## Problem: trapped charge and its centroid from two photo I-V curves

A metal gate, an SiO₂ layer of thickness $t$ = 50 nm and p-type silicon form a capacitor at 300 K. Avalanche injection has left trapped electrons in the oxide. Under constant illumination, the photocurrent through the oxide was recorded against gate voltage before and after this injection, once with the gate positive and once with it negative. Each polarity has its own lower and upper current level. The gate voltages at which these levels are reached are:

| Gate polarity | Current level | Before injection | After injection |
|---|---|---|---|
| positive | lower | +8.0 V | +10.6 V |
| positive | upper | +10.0 V | +12.6 V |
| negative | lower | −9.0 V | −11.1 V |
| negative | upper | −11.0 V | −13.1 V |

Each voltage shift is known to within ±0.05 V. The relative permittivity of the oxide is assumed to be $\kappa$ = 3.9.

Find

1. the trapped charge per area $Q$ and the number of trapped electrons per area $N$;
2. the centroid $\bar x$ of the charge, measured from the gate;
3. the bounds that the reading error puts on $N$ and $\bar x$;
4. the electron density that would be inferred from the flat-band shift if all the charge were placed at the silicon interface;
5. the change in the results when the silicon band bending is allowed to follow the trapped charge. For this part, assume that the oxide was uncharged before injection and that the voltage across it at the lower level then had the magnitude $V_0$ = 8 V in both polarities.

## Solution, with comments in the margin

**"Let $x$ run through the oxide."** The gate is at $x=0$ and the silicon at $x=t$. The field $E$ counts as positive when it points from gate to silicon. The added charge density $\rho(x)$ is uniform in the plane of the layer, and its first two moments define

$$Q=\int_0^t\rho\,dx,\qquad \bar x=\frac1Q\int_0^t x\,\rho\,dx .$$

For trapped electrons $Q<0$. A shift means the voltage after injection minus the voltage before, with the signs of both voltages kept.

**"The current fixes the field."** Which field? Electrons enter the oxide from the negative electrode, the cathode. The premise is that, at fixed illumination, the photocurrent depends on the field at the cathode alone. Equal currents before and after injection then mean equal cathode fields. The average field $V_{ox}/t$ is not held fixed, and its change carries the information.

The cathode changes with polarity:

- gate positive: the silicon emits, so $E(t)$ is held fixed;
- gate negative: the gate emits, so $E(0)$ is held fixed.

**"At the cathode" has a depth.** An emitted electron must pass the maximum of its potential energy. At distance $s$ from a cathode that acts as a perfect image plane, in a field of magnitude $F$, this energy is

$$W(s)=-\frac{q^2}{16\pi\varepsilon_i s}-qFs .$$

Setting $dW/ds=0$ gives $s_m=\sqrt{q/(16\pi\varepsilon_iF)}$. With an assumed relative permittivity of 2.1 for the image force and $F=V_0/t$ = 1.60 MV/cm, $s_m$ = 1.04 nm. The premise about the current therefore includes a condition on the charge: it must lie deeper than $s_m$ from either electrode. The field between cathode and barrier maximum is then uniform, and it is this field that the current fixes.

**"Integrate Gauss's law" from which end?** From both, once each. With $\varepsilon=\kappa\varepsilon_0$ and $dE/dx=\rho/\varepsilon$, starting at the gate gives

$$E(x)=E(0)+\frac1\varepsilon\int_0^x\rho(x')\,dx' .$$

The oxide voltage, gate side minus silicon side, is the integral of this field. In the double integral, the charge at $x'$ contributes over the remaining length $t-x'$. Hence

$$V_{ox}=\int_0^tE\,dx=t\,E(0)+\frac{(t-\bar x)\,Q}{\varepsilon}.$$

Since $E(0)=E(t)-Q/\varepsilon$, the same voltage is also

$$V_{ox}=t\,E(t)-\frac{\bar x\,Q}{\varepsilon}.$$

The first form suits a gate cathode, the second a silicon cathode.

**"So the gate voltage shifts by the same amount."** This needs one more line. The gate voltage is $V_G=\Phi_{ms}+\psi_s+V_{ox}$, with $\Phi_{ms}$ the work-function difference expressed as a voltage and $\psi_s$ the silicon surface potential. The metal gate has no band bending, and $\Phi_{ms}$ is unchanged by the injection.

With the gate positive, $E(t)$ is fixed. If $\psi_s$ is a function of the surface field at given illumination, it is fixed too. With the gate negative, $E(t)$ changes by $Q/\varepsilon$, so a constant $\psi_s$ is a separate premise. It is adopted for parts 1 to 4 and dropped in part 5. Under these premises

$$\Delta V^+=-\frac{\bar x\,Q}{\varepsilon},\qquad \Delta V^-=\frac{(t-\bar x)\,Q}{\varepsilon}.$$

**A check on the signs.** For electrons, $\Delta V^+>0$ and $\Delta V^-<0$: both voltages grow in magnitude. Charge close to the anode produces almost no shift, because its distance from the anode is the lever arm in both formulas. If the two measured shifts had the same sign, the oxide would have to contain added charge of both signs, since a density of one sign makes the shifts opposite.

**"Solve for the two unknowns."** Subtracting the shifts removes $\bar x$. With $C_{ox}=\varepsilon/t$,

$$Q=C_{ox}\,(\Delta V^--\Delta V^+).$$

Dividing them removes $Q$: $\Delta V^-/\Delta V^+=-(t-\bar x)/\bar x=1-t/\bar x$, so

$$\frac{\bar x}{t}=\frac{1}{1-\Delta V^-/\Delta V^+}.$$

The permittivity has dropped out of the centroid. The assumed $\kappa$ therefore affects $Q$ but not $\bar x$.

**Read the shifts before using them.** Neither formula for a shift contains the current, so each curve must move rigidly along the voltage axis. The table passes this test:

- gate positive: 2.60 V at the lower level and 2.60 V at the upper;
- gate negative: −2.10 V at the lower level and −2.10 V at the upper.

### Part 1: the charge

The capacitance per area is

$C_{ox}=\kappa\varepsilon_0/t$ = 3.9 × (8.854 × 10⁻¹⁴ F/cm) / (5.00 × 10⁻⁶ cm) = 6.91 × 10⁻⁸ F/cm².

The charge follows as

$Q$ = (6.91 × 10⁻⁸ F/cm²) × [(−2.10 V) − (2.60 V)] = −3.25 × 10⁻⁷ C/cm²,

because one farad times one volt is one coulomb. Division by the electron charge $-q$ gives

$N=-Q/q$ = **2.03 × 10¹² cm⁻²**.

### Part 2: the centroid

$\bar x$ = (50 nm) / [1 − (−2.10 V)/(2.60 V)] = **27.7 nm from the gate**.

The distance from the silicon is $t-\bar x$ = 22.3 nm.

**"The centroid is where the charge is."** It is the mean position and no more. The shifts contain $\rho(x)$ through two moments, so every profile with the same $Q$ and $\bar x$ gives the same pair of shifts. As a test, spread the charge evenly over a slab of assumed width 20 nm centred on $\bar x$. Integrating the field through the slab and the clear oxide on either side gives $\Delta V^+$ = 2.60 V and $\Delta V^-$ = −2.10 V, as for a thin sheet at $\bar x$.

The oxide field $E(x)$ is plotted for this slab, with the $Q$ and $\bar x$ found above, in an oxide of thickness 50 nm that was uncharged before injection and then carried a voltage of magnitude $V_0$ = 8 V in either polarity. In each polarity the fields before and after injection agree at the cathode, which is the silicon for a positive gate and the gate for a negative one, and differ most at the anode. The area between the two fields is the magnitude of the voltage shift.

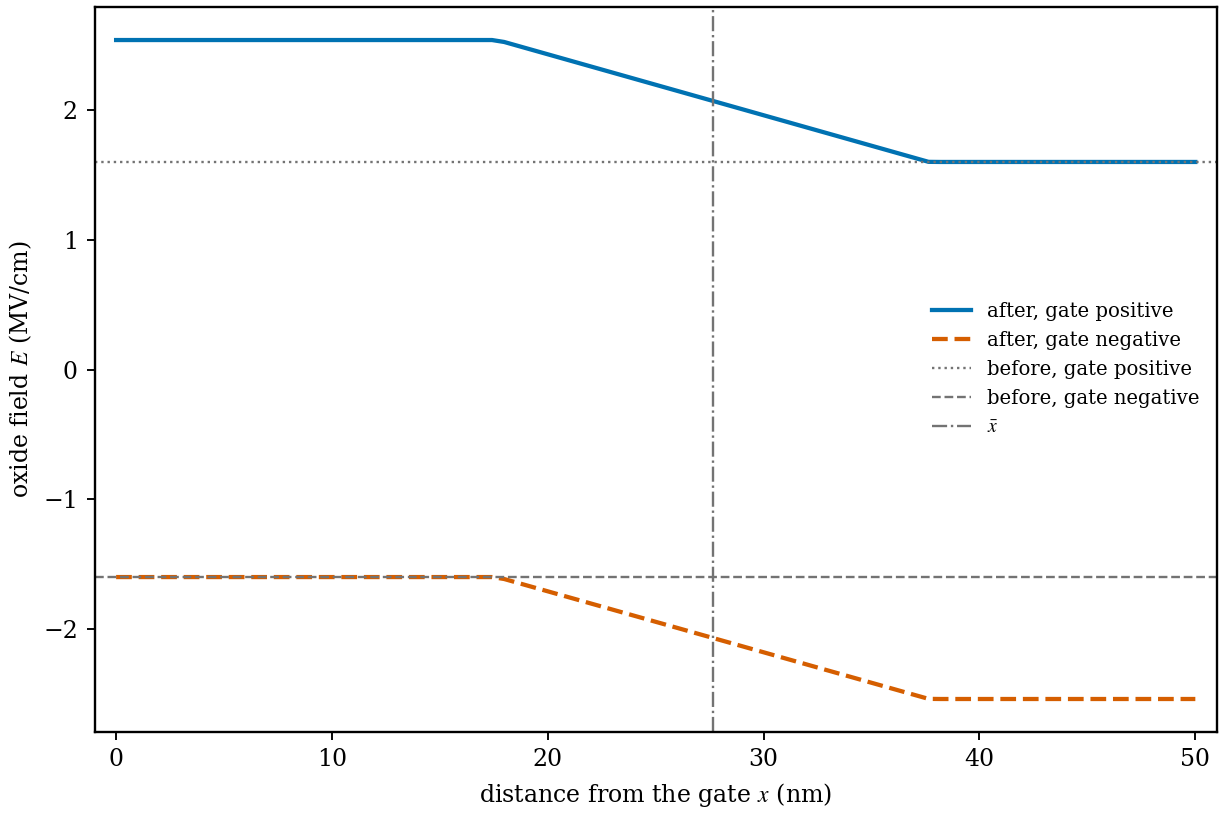

### Part 3: the reading error

Write $a=\Delta V^+$ and $b=-\Delta V^-$, both positive, and let $\delta$ be the largest error of either. The charge is proportional to $a+b$, so the worst case has both errors of the same sign:

$\delta N=2C_{ox}\delta/q$ = 4.31 × 10¹⁰ cm⁻².

The centroid is $\bar x=t\,a/(a+b)$, which rises with $a$ and falls with $b$. Its worst case has opposite errors, and these leave the sum $a+b$ unchanged:

$$\delta\bar x=t\left(\frac{a+\delta}{a+b}-\frac{a}{a+b}\right)=\frac{t\,\delta}{a+b}.$$

This is (50 nm) × (0.05 V) / (4.70 V) = 0.532 nm. The same bound holds on the lower side.

### Part 4: what the flat-band shift alone would say

**"Can the C-V curve supply one of the equations?"** It can take the place of the positive-gate curve, but it adds no new equation to it. At flat band, $\psi_s=0$ and, without charge in interface states, $E(t)=0$, both before and after injection. The silicon-side field is again held fixed, so

$$\Delta V_{FB}=-\frac{\bar x\,Q}{\varepsilon}=\Delta V^+ .$$

The flat-band shift fixes the product $\bar xQ$. Placing the charge at the silicon interface means setting $\bar x=t$, which gives

$N_{app}=C_{ox}\Delta V_{FB}/q$ = (6.91 × 10⁻⁸ F/cm²) × (2.60 V) / (1.602 × 10⁻¹⁹ C) = 1.12 × 10¹² cm⁻².

This is the true density multiplied by $\bar x/t$ = 0.553. The negative-gate curve supplies the missing equation.

### Part 5: letting the silicon respond

**"The band bending is constant" can be tested.** With the gate negative, the p-type silicon is in accumulation. Let the holes obey Boltzmann statistics with bulk density $p_0$, and keep their exponential term alone in the surface charge. Integrating Poisson's equation once gives the silicon surface field $E_s$:

$$E_s^2=\frac{2kTp_0}{\varepsilon_s}\,e^{-q\psi_s/kT}.$$

Continuity of the displacement makes $E_s$ proportional to $E(t)$. At fixed gate field, the magnitude of $E(t)$ rises from $V_0/t$ to $(V_0+S)/t$, where $S=|Q|/C_{ox}$. The surface potential therefore changes by

$$\Delta\psi_s=-\frac{2kT}{q}\ln\!\left(1+\frac{S}{V_0}\right).$$

This adds to $\Delta V^-$ and leaves $\Delta V^+$ as it was. The difference of the measured shifts becomes

$$\Delta V^+-\Delta V^-=S+\frac{2kT}{q}\ln\!\left(1+\frac{S}{V_0}\right),\qquad \bar x=t\,\frac{\Delta V^+}{S}.$$

With $kT/q$ = 25.9 mV, the numerical root is $S$ = 4.676 V, against 4.700 V without the correction. The surface potential changes by −23.8 mV. The corrected results are

- $N=C_{ox}S/q$ = 2.02 × 10¹² cm⁻²;
- $\bar x$ = 27.8 nm.

The centroid moves by 0.14 nm and the density by 1.0 × 10¹⁰ cm⁻². Both changes are smaller than the reading bounds of part 3, so for these data the simple pair of formulas suffices.

**Result for the model oxide:** $N$ = 2.03 × 10¹² ± 4.3 × 10¹⁰ cm⁻² and $\bar x$ = 27.7 ± 0.53 nm from the gate, where the bounds cover the reading error.